# Lever arms of a Ge/SiGe hole double dot from one bias triangle

Two hole dots lie in series between a source and a drain, and each of two plunger gates couples to both dots. The task is to infer all four lever arms, their determinant and their standard uncertainties from one bias triangle.

## Data

The readings below are made for the exercise and rounded as data are. The source is held at a bias $V=$ 1.00 mV above the drain, with standard uncertainty $\sigma_V=$ 0.01 mV. The vertices are labelled by the alignment of the dot potentials $\mu_1$ and $\mu_2$ with the leads.

| Vertex | Alignment | Gate 1 (mV) | Gate 2 (mV) |
|---|---|---|---|
| $O$ | both at the drain | −812.3 | −774.6 |
| $P$ | $\mu_1$ at the source, $\mu_2$ at the drain | −801.2 | −780.2 |
| $Q$ | both at the source | −807.9 | −766.8 |

Each gate coordinate has standard uncertainty $\sigma=$ 0.1 mV, rounding included. All errors are independent and are carried to first order.

## Model and conventions

Energies are hole energies measured from the drain's electrochemical potential, and $e>0$. The source therefore lies at $eV$, with $V>0$. Capacitances are constant, each dot contributes one level, and temperature and tunnel broadening are set to zero.

Let $\mathbf v=(v_1,v_2)^T$ be the gate voltages and $\mathbf N=(N_1,N_2)^T$ the hole numbers. The part of the electrostatic energy that depends on $\mathbf N$ is contained in

$$U=\tfrac12\,\mathbf q^T C^{-1}\mathbf q,\qquad \mathbf q=e\mathbf N+C_g\mathbf v+\mathbf q_0 .$$

Here $C$ is the capacitance matrix of the dots, including their mutual capacitance, and $C_g$ holds the gate-to-dot capacitances. The vector $\mathbf q_0$ collects the offset charges and the lead contributions, and is constant at fixed bias.

Adding a hole to dot $i$ costs $\mu_i=U(N_i+1)-U(N_i)$, plus a level energy independent of $\mathbf v$. Differentiation gives the dimensionless lever-arm matrix

$$A_{ij}=\frac1e\frac{\partial\mu_i}{\partial v_j}=(C^{-1}C_g)_{ij}.$$

Cross-capacitance thus enters through the elements of $A$, and $\mu_i$ stays linear in the gate voltages.

## Why the area gives the determinant

Take the cycle $(N_1,N_2)\to(N_1+1,N_2)\to(N_1,N_2+1)\to(N_1,N_2)$. A hole enters dot 1 from the source, moves to dot 2 and leaves to the drain. The bias triangle is the set of gate voltages at which no step raises the total energy of dots and leads:

$$eV\ge\mu_1\ge\mu_2\ge0 .$$

Both potentials refer to the same starting state $(N_1,N_2)$. In the plane of $(\mu_1/e,\mu_2/e)$ this is a right triangle with two legs of length $V$ and area $V^2/2$. The map from gate voltages to that plane multiplies areas by $|\det A|$. For $\det A\ne0$, the area in the gate plane is therefore

$$\boxed{S=\frac{V^2}{2|\det A|}}$$

The companion cycle starts from $(N_1+1,N_2+1)$: a hole first leaves dot 2, the other hole moves from dot 1 to dot 2, and a new hole enters dot 1. In its conditions both potentials are raised by the same mutual charging energy $e^2(C^{-1})_{12}$. Its triangle is a translated copy with the same area. $S$ refers to one triangle, not to the union of two overlapping ones.

## Inferring the matrix

Write the edges from $O$ as columns and divide them by the bias:

$$D=\frac1V\,\bigl[\,P-O,\;Q-O\,\bigr].$$

Along the first edge $\mu_1/e$ rises by $V$ and $\mu_2$ is unchanged. Along the second edge both $\mu_1/e$ and $\mu_2/e$ rise by $V$. Hence

$$AD=\begin{pmatrix}1&1\\0&1\end{pmatrix},\qquad
A=\begin{pmatrix}1&1\\0&1\end{pmatrix}D^{-1},\qquad
\det A=\frac1{\det D}.$$

The readings give

- $P-O=$ (11.1, -5.6) mV,
- $Q-O=$ (4.4, 7.8) mV.

Half the determinant of these two columns is the area, $S=$ 55.6 mV². The boxed result then yields $|\det A|=$ 0.00899, in agreement with $1/\det D$.

Half the determinant of the edge columns is the area enclosed by the three alignment lines, which are drawn here through the vertex readings in the gate plane, at a fixed bias of 1.00 mV. The lines meet at $O$ on the left, $P$ on the right and $Q$ at the top of the triangle. None of them is parallel to a gate axis, so each gate shifts both dot potentials.

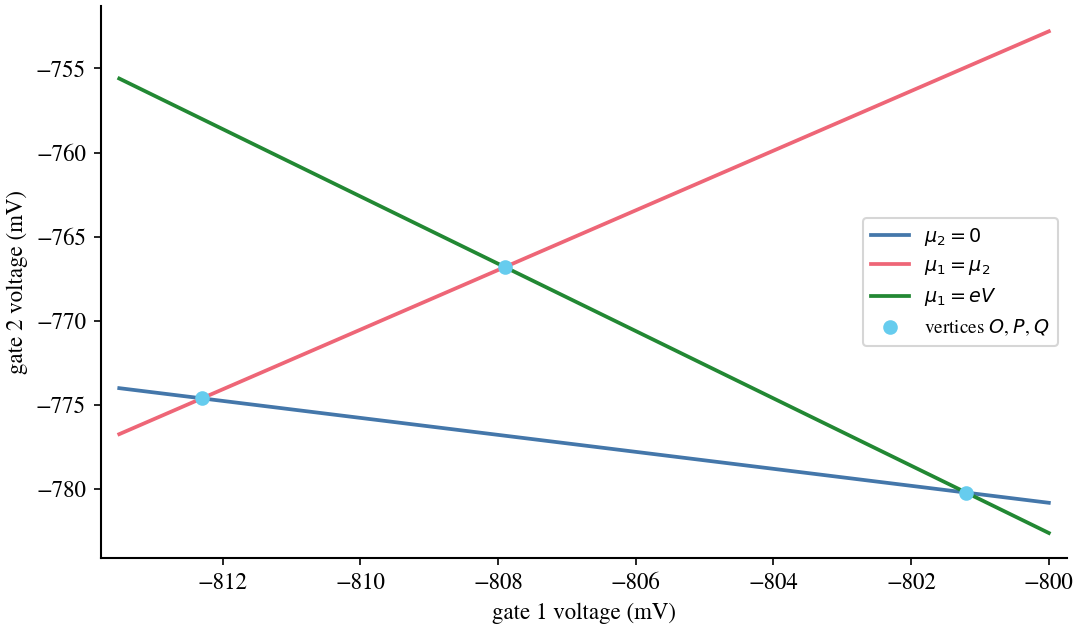

Exchanging vertex labels changes at most the sign of the edge determinant. The area therefore gives $|\det A|$ without the alignment labels, while the individual elements of $A$ require them.

## Carrying the errors through

Let $\mathbf a_1$ and $\mathbf a_2$ be the rows of $A$. The equation for $AD$ shows that the rows of $D^{-1}$ are $\mathbf a_1-\mathbf a_2$ and $\mathbf a_2$. Varying $AD$ at fixed right-hand side gives $\delta A=-A\,\delta D\,D^{-1}$, where

$$\delta D=\frac1V[\delta P-\delta O,\;\delta Q-\delta O]-D\frac{\delta V}{V}.$$

Insertion and collection of the three vertex errors give

$$\delta A=A\frac{\delta V}{V}-\frac1V A\bigl[\delta P(\mathbf a_1-\mathbf a_2)+\delta Q\,\mathbf a_2-\delta O\,\mathbf a_1\bigr].$$

Define the column sums

$$s_j^2=A_{1j}^2+A_{2j}^2+(A_{1j}-A_{2j})^2 .$$

Since the errors are independent, their squared contributions add:

$$\sigma^2(A_{ij})=A_{ij}^2\frac{\sigma_V^2}{V^2}+\frac{\sigma^2}{V^2}\,(A_{i1}^2+A_{i2}^2)\,s_j^2 .$$

The four elements share the same readings, so their errors are correlated. For the determinant, use $\delta(\det A)/\det A=\operatorname{tr}(A^{-1}\delta A)$, which retains these correlations:

$$\frac{\delta(\det A)}{\det A}=\frac{2\,\delta V}{V}-\frac1V\bigl[(\mathbf a_1-\mathbf a_2)\,\delta P+\mathbf a_2\,\delta Q-\mathbf a_1\,\delta O\bigr],$$

$$\left(\frac{\sigma(\det A)}{\det A}\right)^2=\frac{4\sigma_V^2}{V^2}+\frac{\sigma^2}{V^2}(s_1^2+s_2^2).$$

The bias contributes 2.0 % and the vertices contribute 1.9 %. Added in quadrature, they give 2.8 %.

## Inferred parameters

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $A_{11}$ | 0.1205 | 0.0023 |
| $A_{12}$ | 0.0602 | 0.0018 |
| $A_{21}$ | 0.0504 | 0.0017 |
| $A_{22}$ | 0.0998 | 0.0017 |
| $\det A$ | 0.00899 | 0.00025 |

The strength of the cross-coupling is expressed by

$$\kappa=\frac{A_{12}A_{21}}{A_{11}A_{22}},\qquad \det A=A_{11}A_{22}(1-\kappa).$$

Here $\kappa=$ 0.252. Replacing $\det A$ by the diagonal product $A_{11}A_{22}$ would predict an area $S(1-\kappa)=$ 41.6 mV², smaller than the 55.6 mV² obtained from the vertices. The full determinant accounts for the difference.

The matrix also supplies the gate compensation. To raise $\mu_1/e$ by 1.00 mV at fixed $\mu_2$, change gate 1 by 11.1 mV and gate 2 by -5.6 mV. This is the edge from $O$ to $P$.

The six vertex coordinates determine four lever arms and the two coordinates of the triangle's position. No reading is left over to test the linear model, so the quoted uncertainties describe reading errors within that model.